**Premises and conventions.** A parallel beam of electrons, each with charge $-e$, mass $m$ and kinetic energy $E=mv^2/2$, meets a laterally unbounded film of thickness $t$ at normal incidence. The film holds $n$ atoms of atomic number $Z$ per volume, at random positions, so the atoms scatter independently and probabilities add. The nuclei are fixed and the motion is nonrelativistic. Gaussian units are used; in SI units $e^2$ becomes $e^2/(4\pi\varepsilon_0)$. The yield $\eta_B$ is the fraction of incident electrons that leave through the entry face. Secondary electrons are not counted.

The claim is that, to leading order in a small thickness,

$$\eta_B=\frac{\pi n t Z^2e^4}{4E^2}.$$

## Comment 1: where the length $Ze^2/(2E)$ comes from

Let an electron approach one bare nucleus with impact parameter $b$. Measure the polar angle $\varphi$ of its position from the point of closest approach. The orbit is symmetric about that axis.

Elastic scattering by an angle $\theta$ leaves the magnitude $mv$ of the momentum unchanged, so the momentum changes by $2mv\sin(\theta/2)$, directed along the symmetry axis. The same change is the time integral of the force component on this axis:

$$2mv\sin\frac{\theta}{2}=\int\frac{Ze^2}{r^2}\cos\varphi\,dt .$$

Angular momentum conservation gives $r^2\,d\varphi/dt=vb$. Hence $dt/r^2=d\varphi/(vb)$, and the distance $r$ drops out. For an attractive force the position vector sweeps the angle $\pi+\theta$ in total, so

$$2mv\sin\frac{\theta}{2}=\frac{Ze^2}{vb}\int_{-(\pi+\theta)/2}^{(\pi+\theta)/2}\cos\varphi\,d\varphi=\frac{2Ze^2}{vb}\cos\frac{\theta}{2}.$$

With $mv^2=2E$ this becomes

$$\tan\frac{\theta}{2}=\frac{d}{b},\qquad d=\frac{Ze^2}{2E}.$$

## Comment 2: why the denominator is 4 and not 16

The deflection exceeds $90^\circ$ when $\tan(\theta/2)>1$, which means $b<d$. The target area for a reversal is therefore a disc of radius $d$:

$$\sigma_B=\pi d^2=\frac{\pi Z^2e^4}{4E^2}.$$

The differential cross section leads to the same area. From $b=d\cot(\theta/2)$,

$$\frac{d\sigma}{d\Omega}=\frac{b}{\sin\theta}\left|\frac{db}{d\theta}\right|=\frac{d^2}{4\sin^4(\theta/2)}=\left(\frac{Ze^2}{4E}\right)^2\frac{1}{\sin^4(\theta/2)} .$$

This is the Rutherford formula, and its prefactor does contain 16. Put $u=\sin^2(\theta/2)$, so that $\sin\theta\,d\theta=2\,du$. The backward hemisphere runs from $u=1/2$ to $u=1$:

$$\sigma_B=2\pi\,\frac{d^2}{4}\int_{1/2}^{1}\frac{2\,du}{u^2}=\pi d^2 .$$

The integral over $du/u^2$ equals 1, and the factor $4\pi$ left in front of $(Ze^2/4E)^2$ turns the 16 into a 4.

## Comment 3: the total cross section needs screening, the backward one hardly notices it

The integral of $du/u^2$ diverges at $u=0$. A mean free path between collisions therefore requires a screened nucleus. Take the potential energy $-(Ze^2/r)e^{-r/a}$ with screening length $a$. In the first Born approximation, with $k=\sqrt{2mE}/\hbar$ and $q=2k\sin(\theta/2)$, the amplitude is

$$f=\frac{2mZe^2}{\hbar^2q}\int_0^\infty e^{-r/a}\sin(qr)\,dr=\frac{2mZe^2}{\hbar^2}\,\frac{1}{q^2+a^{-2}} .$$

Squaring and inserting $\hbar^2k^2=2mE$ gives

$$\frac{d\sigma}{d\Omega}=\frac{d^2}{4(u+\xi)^2},\qquad \xi=\frac{1}{4k^2a^2}.$$

For $\xi\to0$ at fixed angle this is the Rutherford formula again. Since $d\Omega$ integrated over azimuth is $4\pi\,du$, the total and backward cross sections are

$$\sigma_{el}=\pi d^2\int_0^1\frac{du}{(u+\xi)^2}=\frac{\pi d^2}{\xi(1+\xi)},$$

$$\sigma_B(\xi)=\pi d^2\int_{1/2}^1\frac{du}{(u+\xi)^2}=\frac{\pi d^2}{(1+2\xi)(1+\xi)} .$$

The first grows without bound as $\xi\to0$, while the second tends to $\pi d^2$. The premise behind the unscreened result is thus $\xi\ll1$.

## Comment 4: from a cross section to a yield

Let $\lambda=1/(n\sigma_{el})$ be the elastic mean free path, and write $\mu=\cos\theta$ for the direction after the first collision. The probability that a first collision happens inside the film is $1-e^{-t/\lambda}$. A share $\sigma_B/\sigma_{el}$ of these collisions sends the electron backward.

If no second collision follows, the sign of $\mu$ decides the exit face. The remaining path is at most $t/|\mu|$, so a second collision has a probability of at most $1-e^{-t/(\lambda|\mu|)}$. Therefore

$$\left|\eta_B-\frac{\sigma_B}{\sigma_{el}}\left(1-e^{-t/\lambda}\right)\right|\le\left(1-e^{-t/\lambda}\right)\varepsilon(t),$$

$$\varepsilon(t)=\int\frac{d\sigma}{\sigma_{el}}\left(1-e^{-t/(\lambda|\mu|)}\right).$$

The bracket in $\varepsilon$ lies between 0 and 1 and tends to 0 for each $\mu\ne0$. Directions with $\mu=0$ carry no weight. By dominated convergence $\varepsilon(t)\to0$ as $t\to0$. Dividing by $t$ and using $(1-e^{-t/\lambda})/t\to n\sigma_{el}$ gives

$$\lim_{t\to0}\frac{\eta_B}{t}=n\sigma_B .$$

With $\xi\ll1$ this is the claimed law. It is linear in $t$ because one collision suffices, and it falls as $1/E^2$ because the disc radius $d$ falls as $1/E$.

## Comment 5: why $Z^2$ and not $Z(Z+1)$

The $Z$ atomic electrons also scatter the beam. Treat one of them as free and at rest. With momentum $\mathbf p$ before and $\mathbf p_1,\mathbf p_2$ after an elastic collision of equal masses,

$$\mathbf p=\mathbf p_1+\mathbf p_2,\qquad p^2=p_1^2+p_2^2 .$$

Squaring the first equation and subtracting the second gives $\mathbf p_1\cdot\mathbf p_2=0$. Then $\mathbf p\cdot\mathbf p_1=p_1^2\ge0$, so neither electron goes backward. Under this premise the atomic electrons add nothing to the single-collision yield.

## Comment 6: small deflections before the reversal

The limit in Comment 4 compares $t$ with $\lambda$. The weaker condition $t\ll\lambda_{tr}$ enters when small deflections are followed along the path. The transport mean free path is defined by

$$\frac{1}{\lambda_{tr}}=n\int(1-\cos\theta)\,d\sigma .$$

Since $1-\cos\theta=2u$, the screened cross section gives

$$\frac{1}{\lambda_{tr}}=2\pi nd^2\int_0^1\frac{u\,du}{(u+\xi)^2}=2\pi nd^2\left[\ln\frac{1+\xi}{\xi}-\frac{1}{1+\xi}\right].$$

A deflection $\gamma$ with random azimuth multiplies the mean cosine to the film normal by $\cos\gamma$. Hence the mean cosine after a path $s$ is $e^{-s/\lambda_{tr}}$, and the mean of $1-\cos\theta_0$ is $s/\lambda_{tr}$ to first order.

Now let an electron reach the reversing collision at a tilt $\theta_0$, with $\mu_0=\cos\theta_0>0$. The Rutherford formula in terms of the scattering angle $\gamma$ is $d\sigma/d\Omega=d^2/(1-\cos\gamma)^2$, where

$$\cos\gamma=\mu\mu_0+\sqrt{1-\mu^2}\sqrt{1-\mu_0^2}\,\cos\phi .$$

For $A>|B|$ the azimuthal integral is

$$\int_0^{2\pi}\frac{d\phi}{(A-B\cos\phi)^2}=\frac{2\pi A}{(A^2-B^2)^{3/2}} .$$

Here $A=1-\mu\mu_0$ and $A^2-B^2=(\mu_0-\mu)^2$. The cross section for entering the half-space $\mu<0$ is then

$$\sigma_B(\mu_0)=2\pi d^2\int_{-1}^0\frac{1-\mu\mu_0}{(\mu_0-\mu)^3}\,d\mu .$$

With $x=\mu_0-\mu$ the numerator is $1-\mu_0^2+\mu_0x$, and the integral becomes

$$\frac{1-\mu_0^2}{2}\left[\frac{1}{\mu_0^2}-\frac{1}{(1+\mu_0)^2}\right]+\mu_0\left[\frac{1}{\mu_0}-\frac{1}{1+\mu_0}\right]=\frac{1}{2\mu_0^2}.$$

So $\sigma_B(\mu_0)=\pi d^2/\mu_0^2$. The path per unit depth adds another factor $1/\mu_0$, and the reversal rate per depth is multiplied by

$$\frac{1}{\mu_0^3}=1+3(1-\mu_0)+\dots$$

Restrict the earlier collisions to small deflections, so that this expansion applies. They contribute at most the full rate $1/\lambda_{tr}$ to the mean of $1-\mu_0$. Averaging $z/\lambda_{tr}$ over depth $z$ gives $t/(2\lambda_{tr})$. To first order the tilt raises the yield by a relative amount of at most

$$\delta_1=\frac{3t}{2\lambda_{tr}} .$$

The mean number of collisions $t/\lambda$ does not appear in it.

## Comment 7: small deflections after the reversal

An electron thrown almost parallel to the film has a long way out and can change its exit face. A reflection argument removes the largest part of this effect.

To leading order the collision depths are uniformly distributed. Let $r(\mu)$, for $\mu>0$, be the depth-averaged probability that an electron starting forward at $\mu$ leaves through the entry face. Reflection in the midplane of the film shows that an electron starting at $-\mu$ leaves through the far face with the same probability $r(\mu)$. The angular weight of the first collision is $1/(1-\mu)^2$, whose backward integral is $1/2$. The exchange between the faces changes this integral by

$$\int r(\mu)\left[\frac{1}{(1-\mu)^2}-\frac{1}{(1+\mu)^2}\right]d\mu=\int r(\mu)\,\frac{4\mu}{(1-\mu^2)^2}\,d\mu .$$

The equal parts of the two weights have cancelled, and a factor $\mu$ suppresses the grazing directions.

For an estimate, note that the mean remaining path is $t/(2\mu)$. The mean square deflection on it is $t/(\mu\lambda_{tr})$, from $1-\cos\gamma\approx\gamma^2/2$. It equals $\mu^2$ at

$$\mu_*=\left(\frac{t}{\lambda_{tr}}\right)^{1/3}.$$

Model $r$ by a step: $1/2$ below $\mu_*$, the value that symmetry demands at $\mu=0$, and zero above. Relative to the backward integral $1/2$, the change is

$$\delta_2=\int_0^{\mu_*}\frac{4\mu\,d\mu}{(1-\mu^2)^2}=\frac{2\mu_*^2}{1-\mu_*^2}.$$

In this model the correction vanishes as $(t/\lambda_{tr})^{2/3}$, more slowly than $\delta_1$.

## Comment 8: what the condition on the range does

Let the electron lose energy at a constant rate $S$ per length, so that its range is $E/S$. At depth $z$ the reversal cross section contains $(E-Sz)^{-2}$ in place of $E^{-2}$. Integration over depth gives

$$\int_0^t\frac{dz}{(E-Sz)^2}=\frac{t}{E(E-St)} .$$

The yield is multiplied by $1/(1-St/E)$. The ratio $St/E$ is the thickness divided by the range, so $t\ll E/S$ justifies using the incident energy throughout.

## Numerical illustration: a carbon film of 20 nm at 20 keV

The model film has $Z=6$ and an assumed density of 10²³ atoms per cm³. The reversal radius is

$$d=\frac{Ze^2}{2E},$$

which equals 0.216 pm. The disc area $\pi d^2$ is 1.47 × 10⁻⁷ nm², and the film has 2000 atoms per nm² of surface. Their product is

$$\eta_B=nt\,\pi d^2,$$

with the value 2.93 × 10⁻⁴, or 293 backscattered electrons per million incident ones.

The premises can be checked with an assumed screening length $a$ of 0.03 nm and an assumed energy loss $S$ of 2 eV/nm:

| Quantity | Value in the model |
|---|---|
| Screening parameter $\xi$ | 5.29 × 10⁻⁴ |
| Mean number of elastic collisions $t/\lambda$ | 0.554 |
| Transport mean free path $\lambda_{tr}$ | 5.21 µm |
| Ratio $t/\lambda_{tr}$ | 0.00384 |
| Tilt correction $\delta_1$ | 0.00576 |
| Exit-face correction $\delta_2$ | 0.0503 |
| Thickness over range $St/E$ | 0.00200 |

Both $t/\lambda_{tr}$ and $St/E$ lie below one hundredth, and each of the two estimated deflection corrections lies below one tenth. The yield 2.93 × 10⁻⁴ is the leading-order value for this model film.

The exit-face correction $\delta_2$ exceeds both the tilt correction $\delta_1$ and the ratio $St/E$ at every thickness plotted, and it falls more slowly than either as the film gets thinner. The curves are for carbon at 20 keV, with the atomic density, $a$ and $S$ held at the values assumed above.

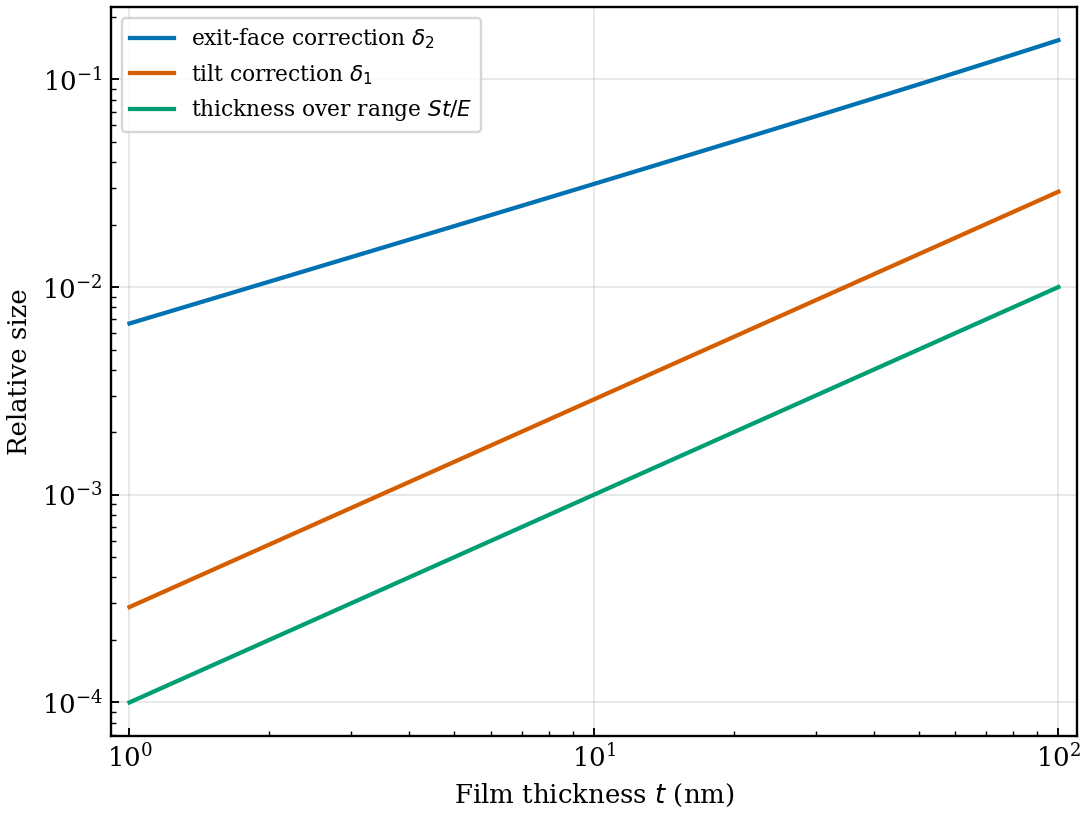

